# Warped cylinder: how beats and Yamaji angles respond

## Question

A model layered metal has the dispersion

$$\varepsilon=\frac{\hbar^2(k_x^2+k_y^2)}{2m}-2t\cos(k_zc).$$

Assumed parameters:

- mean oscillation frequency at normal field $F=$ 30000 T
- mass $m=$ 1.5 $m_e$
- interlayer hopping $t=$ 10 meV
- layer spacing $c=$ 0.6 nm

The reference condition is $B=$ 30 T along the layer normal. One item is changed at a time, and the rest stays at its reference value:

1. $t$ rises by 20 %.
2. $B$ rises to 60 T.
3. The field tilts by 10° from the normal.
4. The field tilts to the first Yamaji angle.
5. $F$ rises by 10 % through the chemical potential.
6. $t$ falls by a factor of 100.

Predict the sign and size of the effect on the beats, on the first Yamaji angle or on the warping factor $R_p$ of the $p$-th harmonic.

## Result to use

**Conventions.** $e>0$ is the elementary charge. $\theta$ is the angle between $\mathbf B$ and the layer normal, with $0\le\theta<\pi/2$. The chemical potential $\mu$ is fixed, and

$$k_F=\frac{\sqrt{2m\mu}}{\hbar},\qquad F=\frac{\hbar k_F^2}{2e},\qquad \kappa=k_Fc,\qquad \omega_c=\frac{eB\cos\theta}{m}.$$

**Premises.** Orbits are closed and semiclassical, without magnetic breakdown. Orbit areas are kept to first order in $t/\mu$, amplitude prefactors to zeroth order. Thermal, scattering and spin factors are the same for all slices. $R_p$ multiplies the oscillating grand potential.

**Area of a slice.** Put $\mathbf B$ in the $xz$ plane. A plane normal to $\mathbf B$ that cuts the cylinder axis at $k_0$ obeys $k_z=k_0-k_x\tan\theta$. On the Fermi surface

$$k_\parallel^2=k_F^2+\frac{4mt}{\hbar^2}\cos(k_zc).$$

To first order, set $k_x=k_F\cos\varphi$ inside the cosine. The area projected on the layer is $\frac12\int_0^{2\pi}k_\parallel^2\,d\varphi$. With

$$\int_0^{2\pi}\cos(a-b\cos\varphi)\,d\varphi=2\pi J_0(b)\cos a$$

and division by $\cos\theta$ to undo the projection,

$$A(k_0)=\frac{1}{\cos\theta}\left[\pi k_F^2+\frac{4\pi mt}{\hbar^2}J_0(\kappa\tan\theta)\cos(k_0c)\right].$$

**Sum over slices.** Onsager quantisation, $\hbar A/(eB)=2\pi(n+\tfrac12)$, gives each slice a harmonic $\cos[p\hbar A/(eB)-p\pi]$. Slices have equal weight in $k_0$, since the wavevector along $\mathbf B$ is $k_0\cos\theta$. The average over one period $2\pi/c$ is

$$\langle\cos(\Phi_p+\lambda_p\cos k_0c)\rangle=R_p\cos\Phi_p,\qquad \Phi_p=2\pi p\left(\frac{F}{B\cos\theta}-\frac12\right),$$

$$\boxed{R_p=J_0(\lambda_p),\qquad \lambda_p=\frac{4\pi p\,t\,J_0(\kappa\tan\theta)}{\hbar\omega_c}}$$

**Three readings.**

- *Beats, $|\lambda_p|\gg1$.* Then $R_p\simeq\sqrt{2/(\pi|\lambda_p|)}\,\cos(|\lambda_p|-\pi/4)$. The extremal slices $k_0c=0,\pi$ differ in frequency by
$$\Delta F(\theta)=\frac{4mt}{\hbar e}\,\frac{|J_0(\kappa\tan\theta)|}{\cos\theta},\qquad |\lambda_p|=\frac{\pi p\,\Delta F}{B}.$$
Neighbouring nodes lie $\pi$ apart in $|\lambda_p|$, hence $1/(p\,\Delta F)$ apart in $1/B$. At $\theta=0$ the two slices are belly and neck.
- *Two-dimensional limit, $|\lambda_p|\ll1$.* Then $R_p\simeq1-\lambda_p^2/4$. At $\theta=0$ this requires $\hbar\omega_c\gg4\pi pt$.
- *Yamaji angles.* $|J_0(x)|<1$ for real $x\ne0$, so $|R_p|$ reaches 1 where $\lambda_p=0$: $\kappa\tan\theta_n=j_n\simeq\pi(n-\tfrac14)$, with $j_n$ the $n$-th positive zero of $J_0$.

**Reference numbers.** $\kappa=$ 5.73, $\hbar\omega_c=$ 2.32 meV, $\lambda_1=$ 54.3, $\Delta F=$ 518 T. The node spacing for $p=1$ is 0.00193 T$^{-1}$. With $j_1=$ 2.405, the first Yamaji angle is $\theta_1=$ 22.8°.

## Change 1: stronger hopping

**Reasoning.** More warping separates belly from neck. $\Delta F\propto t$, so the nodes move closer together in $1/B$. The Yamaji condition contains $\kappa$ and no $t$, so $\theta_1$ stays.

**Calculation.** $\Delta F$ rises to 622 T. The spacing falls to 0.00161 T$^{-1}$, a change of −16.7 %.

## Change 2: stronger field

**Reasoning.** The areas do not depend on $B$, so $\Delta F$ and the spacing in $1/B$ stay. The phase spread between slices scales as $1/B$ and shrinks. The beat envelope of $R_1$ therefore grows as $\sqrt B$.

**Calculation.** $\lambda_1$ falls from 54.3 to 27.1. The envelope $\sqrt{2/(\pi\lambda_1)}$ rises from 0.108 to 0.153, a factor of 1.41. During the sweep $\lambda_1$ crosses 9 zeros of $J_0$, so that many beat nodes pass.

## Change 3: small tilt

**Reasoning.** Two effects compete. The oblique cut enlarges areas by $1/\cos\theta$, which raises $\Delta F$. The tilted orbit samples a range of $k_z$ and averages the warping, which lowers it. For small $\theta$,

$$\frac{\Delta F(\theta)}{\Delta F(0)}\simeq1+\theta^2\left(\frac12-\frac{\kappa^2}{4}\right).$$

The averaging wins if $\kappa>\sqrt2$. This holds here, so $\Delta F$ falls and the nodes spread out in $1/B$.

**Calculation.** The quadratic estimate of the ratio is 0.765; the full formula gives 0.772. Thus $\Delta F$ falls to 400 T, and the node spacing grows by 29.5 %.

## Change 4: tilt to the first Yamaji angle

**Reasoning.** At $\theta_1$ the hopping energy averages to zero around every orbit. To first order all slices have the same area, so they add in phase. The beats vanish and $R_1$ rises to 1. The gain over the reference envelope is

$$\sqrt{\frac{\pi\lambda_1(\theta=0)}{2}}.$$

**Calculation.** The gain is 9.23. It concerns $R_1$ alone; the thermal, scattering and spin factors have their own dependence on angle.

**Next order.** Since the first-order area term vanishes here, the second-order term sets the remaining spread. Write $b=\kappa\tan\theta$ and insert the first-order shift $\delta k_\parallel=k_F(t/\mu)\cos(k_0c-b\cos\varphi)$ into the cosine. The projected area gains

$$-\pi k_F^2\left(\frac t\mu\right)^2bJ_1(2b)\cos(2k_0c).$$

For $p=1$ the phase spread has the magnitude

$$\lambda^{(2)}=\frac{2\pi F}{B\cos\theta_1}\left(\frac t\mu\right)^2 j_1\,|J_1(2j_1)|.$$

It equals 0.0918, and averaging over $k_0$ gives $R_1=J_0(\lambda^{(2)})=$ 0.9979. To this order the gain survives.

## Change 5: larger Fermi cylinder

**Reasoning.** $k_F\propto\sqrt F$. A wider orbit reaches a given range of $k_z$ at a smaller tilt, so $\theta_1$ falls. From $\tan\theta_1=j_1/\kappa$,

$$\delta\theta_1\simeq-\frac{\sin2\theta_1}{4}\,\frac{\delta F}{F}.$$

At $\theta=0$, $\Delta F=4mt/(\hbar e)$ contains no $k_F$. The beats at normal field stay, although the carrier frequency rises.

**Calculation.** The linear estimate is −1.02°. The full formula moves $\theta_1$ from 22.8° to 21.8°, a shift of −0.958°.

## Change 6: nearly decoupled layers

**Reasoning.** $\lambda_1\propto t$ drops below 1, so no node of $R_1$ remains at this or any higher field. $R_1$ approaches 1 from below.

The comparison of $\hbar\omega_c$ with the interlayer bandwidth $4t$ misses a factor of $\pi p$. At $\hbar\omega_c=4t$ and $\theta=0$, $\lambda_1=\pi$ and $R_1=J_0(\pi)=$ −0.304: the last node on the way up in field, at $\lambda_1=j_1=$ 2.405, still lies ahead.

**Calculation.** $\lambda_1=$ 0.543. The estimate $1-\lambda_1^2/4$ gives 0.926, and the Bessel function gives $R_1=$ 0.928. For the second harmonic $\lambda_2=2\lambda_1$, so the leading reduction is four times as large; the full value is $R_2=$ 0.726.

## Summary

Values of $\Delta F$ and $\lambda_1$ refer to the changed condition; $\theta_1$ is the first Yamaji angle of the changed model. Row 4 uses first-order areas.

| Change | $\Delta F$ (T) | $\theta_1$ (degrees) | $\lambda_1$ |
|---|---|---|---|
| Reference | 518 | 22.8 | 54.3 |
| 1. Stronger hopping | 622 | 22.8 | 65.1 |
| 2. Stronger field | 518 | 22.8 | 27.1 |
| 3. Small tilt | 400 | 22.8 | 41.9 |
| 4. Yamaji tilt | 0 | 22.8 | 0 |
| 5. Larger cylinder | 518 | 21.8 | 54.3 |
| 6. Weak hopping | 5.18 | 22.8 | 0.543 |

Hopping sets the beat frequency, $k_Fc$ sets the Yamaji angles, and $\lambda_p$ decides between beats and the two-dimensional limit.

Stronger hopping ($t=$ 12 meV), a stronger field ($B=$ 60 T) and a larger cylinder ($F=$ 3.3 × 10⁴ T) are compared with the reference in the plot of the first-order $\lambda_1$ against $\theta$, with all other parameters at their reference values. Hopping and field rescale the curve but leave its zero, the first Yamaji angle, in place. The larger cylinder keeps the value at $\theta=0$ and moves the zero to a smaller angle.

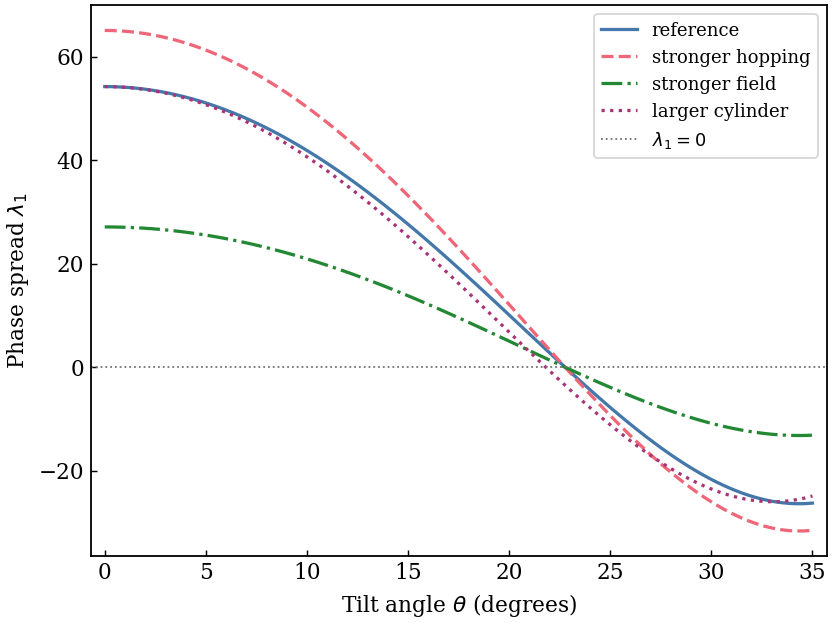

